# Driving force for electron transfer to an onium cation in a film

## What I want to calculate

An excited neutral donor gives an electron to an onium cation:

$$\mathrm{D^*+A^+\;\rightarrow\;D^{+}+A}. \tag{1}$$

In my setting D is dibutoxyanthracene, A⁺ is triphenylsulfonium, and both sit in an epoxy film. The salt also brings an anion X⁻, which keeps its charge. I want the Gibbs energy change $\Delta G$ of step (1) in the film, per transferred electron, from redox potentials that belong to a reference liquid. A negative $\Delta G$ means that the step is downhill.

The product A is the neutral radical with all its bonds intact. Any later bond breaking or acid formation has its own free energy and is not part of $\Delta G$.

## Conventions and premises

I write $e>0$ for the elementary charge, $\varepsilon_0$ for the vacuum permittivity, and $\varepsilon_{\rm film}$ and $\varepsilon_{\rm ref}$ for the static relative permittivities of the two media. Both potentials are written as reduction potentials, against the same reference electrode and in the same reference liquid:

- $E_{\rm ox}$ belongs to the couple D⁺/D;
- $E_{\rm red}$ belongs to the couple A⁺/A.

My premises are these.

1. The potentials are thermodynamic standard potentials. In the reference liquid the ions are so far apart that they do not interact.
2. $E_{00}$ is the excitation energy of the relaxed state D\* in the film, and the Gibbs energy of D\* lies above that of D by this amount.
3. Each ion carries its charge uniformly on a rigid spherical shell. The radii are $r_D$, $r_A$ and $r_X$, and shells do not overlap. Neutral D and A have no electrostatic energy.
4. Each medium is a linear, uniform dielectric. I assign its permittivity to the interior of the shells as well, so that the fields of several ions superpose.
5. In the film D, A and X stay in place during the transfer, and the medium is in equilibrium with the charges both before and after it.
6. The remaining, non-electrostatic part of the free energy change of the ground-state reaction is the same in both media.
7. Temperature and pressure are the same throughout.

## Step 1: the ground-state reaction in the reference liquid

A reduction that takes its electron from the reference electrode has a Gibbs energy change of $-e$ times its potential:

$$\mathrm{D^+}+e^-\rightarrow \mathrm{D}:\quad -eE_{\rm ox},\qquad\qquad \mathrm{A^+}+e^-\rightarrow \mathrm{A}:\quad -eE_{\rm red}.$$

I reverse the first reaction, which changes its sign, and add the second. The electron cancels, and with it the reference electrode:

$$\mathrm{D+A^+\rightarrow D^++A}:\qquad \Delta G_{\rm ref}=e\,(E_{\rm ox}-E_{\rm red}). \tag{2}$$

## Step 2: the electrostatic free energy of a set of ions

Let the ions have charges $q_i$, radii $r_i$ and centre distances $R_{ij}$ in a medium of relative permittivity $\varepsilon$. I first need the potential on shell $i$, averaged over the shell.

Its own charge contributes $q_i/(4\pi\varepsilon_0\varepsilon r_i)$. Another shell $j$ acts at outside points like a point charge at its centre. With $u$ the cosine of the polar angle on shell $i$, the average of the inverse distance to that centre is

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{R_{ij}^2+r_i^2-2R_{ij}r_iu}}
=\frac{(R_{ij}+r_i)-(R_{ij}-r_i)}{2R_{ij}r_i}=\frac1{R_{ij}}.$$

Here I used $R_{ij}>r_i$, which follows from the absence of overlap. The mean potential is therefore

$$\phi_i=\frac{1}{4\pi\varepsilon_0\varepsilon}\left(\frac{q_i}{r_i}+\sum_{j\ne i}\frac{q_j}{R_{ij}}\right).$$

Now I charge all shells together, with charges $\lambda q_i$ and $\lambda$ rising from 0 to 1. The medium is linear, so the potentials are $\lambda\phi_i$ at each stage. The reversible work at constant temperature is the electrostatic free energy:

$$W=\int_0^1\sum_i \lambda\phi_i\,q_i\,d\lambda=\frac12\sum_i q_i\phi_i
=\frac{1}{8\pi\varepsilon_0\varepsilon}\left(\sum_i\frac{q_i^2}{r_i}+2\sum_{i<j}\frac{q_iq_j}{R_{ij}}\right). \tag{3}$$

The first sum holds the Born self-energies. The second holds the Coulomb energies, each pair counted once.

## Step 3: the change of electrostatic energy on transfer

I list the charges in units of $e$:

| State | D | A | X |
|---|---|---|---|
| before transfer | 0 | +1 | −1 |
| after transfer | +1 | 0 | −1 |

**In the reference liquid** the ions do not interact, so the pair terms of (3) are absent. The self-energy of X⁻ is the same before and after and cancels. What is left is the self-energy of the ion formed minus that of the ion consumed:

$$\Delta W_{\rm ref}=\frac{e^2}{8\pi\varepsilon_0\varepsilon_{\rm ref}}\left(\frac1{r_D}-\frac1{r_A}\right). \tag{4}$$

**In the film** the self-energies give the same bracket, with $\varepsilon_{\rm film}$ in place of $\varepsilon_{\rm ref}$. I then go through the pairs:

- D with A: the product of charges is $0\cdot 1=0$ before and $1\cdot 0=0$ after. This pair contributes nothing at any distance.
- A with X: the energy is $-e^2/(4\pi\varepsilon_0\varepsilon_{\rm film}R_{AX})$ before and zero after.
- D with X: the energy is zero before and $-e^2/(4\pi\varepsilon_0\varepsilon_{\rm film}R_{DX})$ after.

Subtracting the state before from the state after gives

$$\Delta W_{\rm film}=\frac{e^2}{8\pi\varepsilon_0\varepsilon_{\rm film}}\left(\frac1{r_D}-\frac1{r_A}\right)
+\frac{e^2}{4\pi\varepsilon_0\varepsilon_{\rm film}}\left(\frac1{R_{AX}}-\frac1{R_{DX}}\right). \tag{5}$$

So the anion is a spectator in charge but not in energy. The transfer moves the positive charge from distance $R_{AX}$ to distance $R_{DX}$, and the attraction to X⁻ changes accordingly.

## Step 4: from the liquid to the film

By premise 6 the ground-state reaction has a common non-electrostatic part $\Delta g$ in both media:

$$\Delta G_{\rm ref}=\Delta g+\Delta W_{\rm ref},\qquad \Delta G_{\rm film}^{\rm ground}=\Delta g+\Delta W_{\rm film}.$$

I subtract the first from the second to remove $\Delta g$, and insert (2):

$$\Delta G_{\rm film}^{\rm ground}=e(E_{\rm ox}-E_{\rm red})+\Delta W_{\rm film}-\Delta W_{\rm ref}. \tag{6}$$

## Step 5: starting from the excited donor

Step (1) can be taken along two legs. First D\* returns to D in the film, with a change of $-E_{00}$ by premise 2. Then the ground-state reaction runs in the film, with the change (6). The Gibbs energy is a state function, so the legs add. With (4) and (5) I obtain

$$\boxed{\begin{aligned}\Delta G={}&e(E_{\rm ox}-E_{\rm red})-E_{00}
+\frac{e^2}{8\pi\varepsilon_0}\left(\frac1{r_D}-\frac1{r_A}\right)\left(\frac1{\varepsilon_{\rm film}}-\frac1{\varepsilon_{\rm ref}}\right)\\
&+\frac{e^2}{4\pi\varepsilon_0\varepsilon_{\rm film}}\left(\frac1{R_{AX}}-\frac1{R_{DX}}\right)\end{aligned}} \tag{7}$$

The excitation energy $E_{00}$ needs no medium correction, because it already refers to the film.

## What the terms say

**Distant anion.** Let $R$ be the distance between D and A. The triangle inequality gives $|R_{DX}-R_{AX}|\le R$, hence

$$\left|\frac1{R_{AX}}-\frac1{R_{DX}}\right|\le\frac{R}{R_{AX}R_{DX}}.$$

At fixed $R$ this goes to zero as X⁻ moves away. The last term of (7) then drops out, and the first line remains:

$$\Delta G_{\rm far}=e(E_{\rm ox}-E_{\rm red})-E_{00}+\frac{e^2}{8\pi\varepsilon_0}\left(\frac1{r_D}-\frac1{r_A}\right)\left(\frac1{\varepsilon_{\rm film}}-\frac1{\varepsilon_{\rm ref}}\right). \tag{8}$$

The anion term also vanishes when X⁻ is equally far from D and A.

**Nearby anion.** If X⁻ is closer to A than to D, then $1/R_{AX}>1/R_{DX}$ and the term is positive. The transfer pulls the positive charge away from its partner, and this costs free energy. If X⁻ is closer to D, the sign is reversed.

**Change of medium.** For $\varepsilon_{\rm film}<\varepsilon_{\rm ref}$ the permittivity bracket in (7) is positive. The sign of the Born term is then the sign of $1/r_D-1/r_A$. A donor ion larger than the onium ion makes it negative: the film stabilises both ions less than the liquid does, and the smaller ion, which is consumed, loses more. For equal radii the Born term is zero.

**Contrast with a neutral acceptor.** For $\mathrm{D^*+A\rightarrow D^++A^-}$ without other ions, the charges go from $(0,0)$ to $(+1,-1)$. With $r_A$ now the radius of A⁻, equation (3) gives

$$\Delta W=\frac{e^2}{8\pi\varepsilon_0\varepsilon}\left(\frac1{r_D}+\frac1{r_A}-\frac2R\right).$$

Here the self-energies add, and the products attract each other. With an onium acceptor the self-energies are subtracted, and the attraction between the products is absent because A is neutral.

## Numerical illustration: a model of the epoxy film

I take a model film with dibutoxyanthracene as D and triphenylsulfonium as A⁺. All its parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $E_{\rm ox}$ | 1.0 V |
| $E_{\rm red}$ | −1.1 V |
| $E_{00}$ | 3.0 eV |
| $r_D$ | 0.45 nm |
| $r_A$ | 0.40 nm |
| $r_X$ | 0.25 nm |
| $\varepsilon_{\rm film}$ | 4 |
| $\varepsilon_{\rm ref}$ | 36 |

For the geometry I also assume that X⁻, A⁺ and D lie on a line in this order, each touching the next. The distances from the anion are then

$$R_{AX}=r_X+r_A,\qquad R_{DX}=r_X+2r_A+r_D,$$

which gives 0.650 nm and 1.50 nm. The prefactor $e^2/(8\pi\varepsilon_0)$ is 0.720 eV nm. The terms of (7) become:

| Contribution | Value in eV |
|---|---|
| $e(E_{\rm ox}-E_{\rm red})$ | 2.100 |
| $-E_{00}$ | -3.000 |
| Born term | -0.044 |
| anion term | 0.314 |
| **$\Delta G$** | **-0.631** |

With the anion far away, (8) gives -0.944 eV. With the anion in contact with the onium ion, (7) gives -0.631 eV. The transfer is downhill in both cases. In this model the anion term is larger in magnitude than the Born term and has the opposite sign, so the position of the anion changes the driving force more than the change of medium does.

The driving force with the anion in contact with the onium ion weakens strongly as the film permittivity falls, while with the anion far away it grows slightly. The curves show $\Delta G$ from (7) and (8) against $\varepsilon_{\rm film}$, with $\varepsilon_{\rm ref}$ = 36 and the potentials, excitation energy, radii and linear contact geometry of the model held fixed. The gap between them is the anion term, which shrinks as $1/\varepsilon_{\rm film}$.

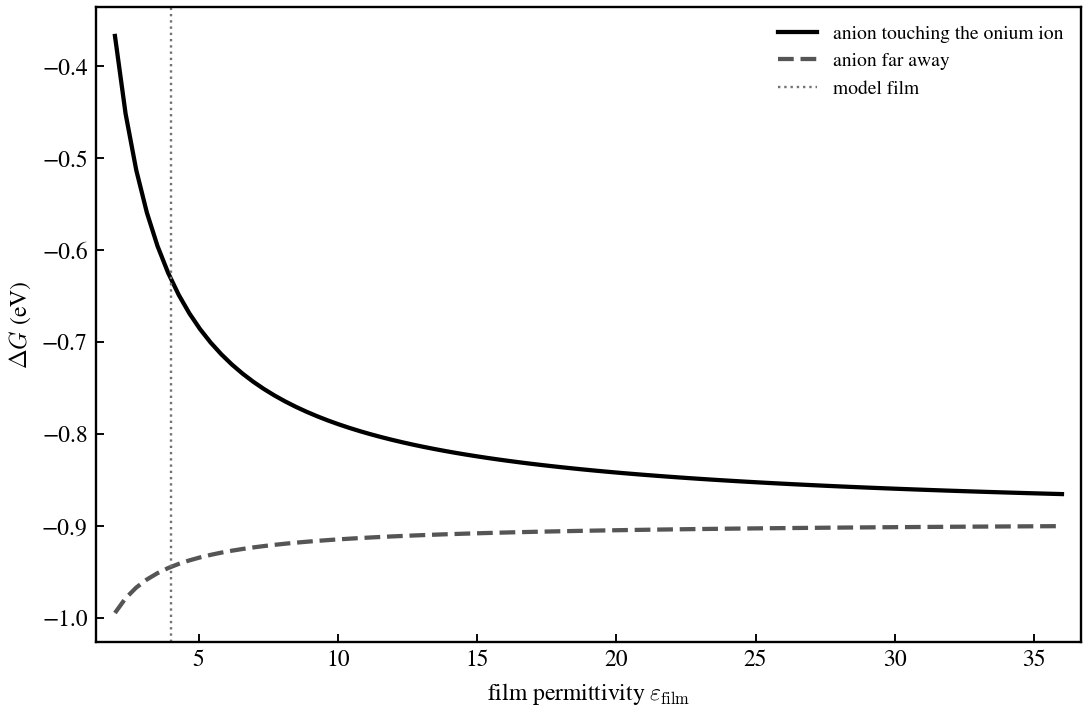

